# Two moments for vacancy clusters: a one-mode model

**Setting.** Vacancy clusters and voids in Si, annealed after MeV Si implantation. Clusters change size by one free vacancy at a time.

**Conventions**

- $f_n$: concentration of clusters holding $n$ vacancies. Sizes $n\ge k$ are counted.
- $I_n$: net flux from size $n$ to size $n+1$.
- $D$, $C$: diffusivity and concentration of free vacancies. $\lambda$: capture length, the same for all sizes.
- $C_n^*$: sets the rate at which size $n+1$ loses a vacancy.

$$\dot f_n=I_{n-1}-I_n,\qquad I_n=D\lambda\,(C f_n-C_n^* f_{n+1}).$$

Moments: $m_0=\sum_{n\ge k}f_n$, $m_1=\sum_{n\ge k}n f_n$, $\bar n=m_1/m_0$.

## General statement

**Moment equations.** Let the sums converge, allow termwise differentiation, and let $nI_n\to0$ for $n\to\infty$. Then $\sum\dot f_n$ telescopes, and $\sum n\dot f_n$ leaves each flux once:

$$\dot m_0=I_{k-1},\qquad \dot m_1=kI_{k-1}+\sum_{n\ge k}I_n=kI_{k-1}+D\lambda m_0\,(C-\langle C^*\rangle),$$

$$\langle C^*\rangle\equiv\frac1{m_0}\sum_{n\ge k}C_n^*f_{n+1}.$$

The weights $f_{n+1}/m_0$ sum to $1-f_k/m_0$, not to 1: loss from size $k$ already sits in $I_{k-1}$.

**Closure.** Write $p_n=f_n/m_0$. Maximise $S=-\sum p_n\ln p_n$ (equal prior weight for each size) at fixed $\bar n>k$. Candidate:

$$g_n=(1-q)q^{\,n-k},\qquad \bar n=k+\frac{q}{1-q}\;\Rightarrow\; q=\frac{\bar n-k}{\bar n-k+1}.$$

Since $\ln g_n$ is linear in $n$, every $p$ with the same mean has $\sum p_n\ln g_n=\sum g_n\ln g_n$. Hence

$$S[g]-S[p]=\sum p_n\ln(p_n/g_n)\ge0$$

by Gibbs' inequality, with equality for $p=g$ alone. The closure is $f_n=m_0(1-q)q^{n-k}$.

## The model: one mode

Premises:

1. $C_n^*=C_s$ for all $n\ge k-1$.
2. Sources and sinks hold $C$ constant.
3. The start is geometric, with ratio $q$.
4. Embryos of size $k-1$ are supplied so that $f_{k-1}=f_k/q$.

Let $a=D\lambda C$ and $b=D\lambda C_s$. For every $n\ge k$,

$$\dot f_n=a f_{n-1}-(a+b)f_n+b f_{n+1}.$$

Insert $f_n\propto q^{n-k}$. Each size gives the same rate:

$$r=\frac aq-a-b+bq=(1-q)\left(\frac aq-b\right).$$

So the full solution is a single exponential:

$$f_n(t)=m_0(0)\,(1-q)\,q^{\,n-k}\,e^{rt}.$$

The population grows for $C>qC_s$, is stationary for $C=qC_s$ and shrinks for $C<qC_s$.

## Same answer from two moments

The closure gives $\langle C^*\rangle=C_s(1-f_k/m_0)=qC_s$. The entry flux is

$$I_{k-1}=a f_k/q-b f_k=r m_0.$$

Subtract $\bar n\dot m_0$ from $\dot m_1$ and divide by $m_0$:

$$\dot{\bar n}=a-bq-(\bar n-k)\,r=0,\quad\text{because}\quad \bar n-k=\frac q{1-q}.$$

Thus $\bar n$ and $q$ stay fixed and $m_0\propto e^{rt}$. Two moments reproduce every $f_n(t)$.

## Numbers

All parameters are assumed, for a model system: $k=$ 4, initial $\bar n=$ 8, $D=$ 10⁻⁹ cm²/s, $\lambda=$ 5 nm, $C_s=$ 10¹⁴ cm⁻³, $C=$ 2 × 10¹³ cm⁻³, $m_0(0)=$ 10¹⁶ cm⁻³.

Then $q=$ 0.800, $a=$ 0.0100 s⁻¹, $b=$ 0.0500 s⁻¹ and $r=$ −0.00750 s⁻¹. The clusters dissolve.

Balance of $m_1$ at $t=0$:

| Term | Value (cm⁻³ s⁻¹) |
|---|---|
| $kI_{k-1}$ | −3.00 × 10¹⁴ |
| $D\lambda m_0(C-qC_s)$ | −3.00 × 10¹⁴ |
| Sum: general statement | −6.00 × 10¹⁴ |
| $r m_1$: one-mode solution | −6.00 × 10¹⁴ |

After an anneal of 60 s:

| Quantity (cm⁻³) | Start | End |
|---|---|---|
| $f_k$ | 2.00 × 10¹⁵ | 1.28 × 10¹⁵ |
| $f_{k+1}$ | 1.60 × 10¹⁵ | 1.02 × 10¹⁵ |
| $m_0$ | 10¹⁶ | 6.38 × 10¹⁵ |
| $m_1$ | 8.00 × 10¹⁶ | 5.10 × 10¹⁶ |

The mean size is still 8: clusters vanish through size $k$ at the rate that keeps the profile's shape.

## What is general, what is special

- The moment equations hold for any profile that meets the convergence premises.
- The geometric profile is the entropy maximum at given $m_0,m_1$. That alone does not make it a solution of the master equation.
- Premise 4 makes it one here. Replace it by a closed entry, $I_{k-1}=0$, from the same start. Initially $\dot f_k/f_k=bq-a=$ 0.0300 s⁻¹, while all larger sizes still change at $r=$ −0.00750 s⁻¹. The ratio $f_{k+1}/f_k$ falls, but $f_{k+2}/f_{k+1}$ is momentarily constant: the profile leaves the geometric family. From then on the closure is an approximation to the master equation.

Supplied embryos (premise 4) and a closed entry are compared here by their size profiles after 60 s, from the same start with $\bar n=$ 8, at $C=$ 2 × 10¹³ cm⁻³ and $C_s=$ 10¹⁴ cm⁻³, with the other parameters as above. With supply, the whole profile shifts down in parallel. With a closed entry, clusters pile up at the smallest sizes, and $f_k$ rises above its initial value, while the larger sizes stay close to the supplied profile.

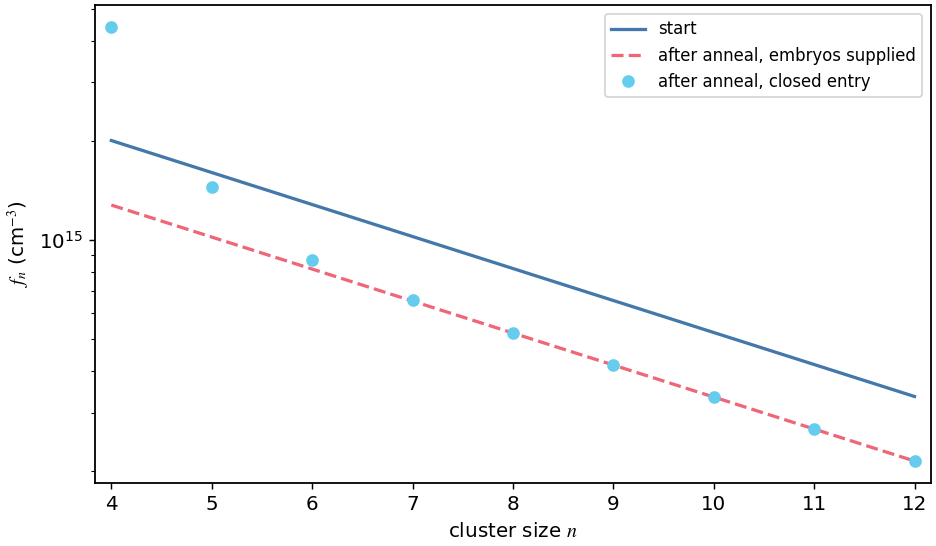

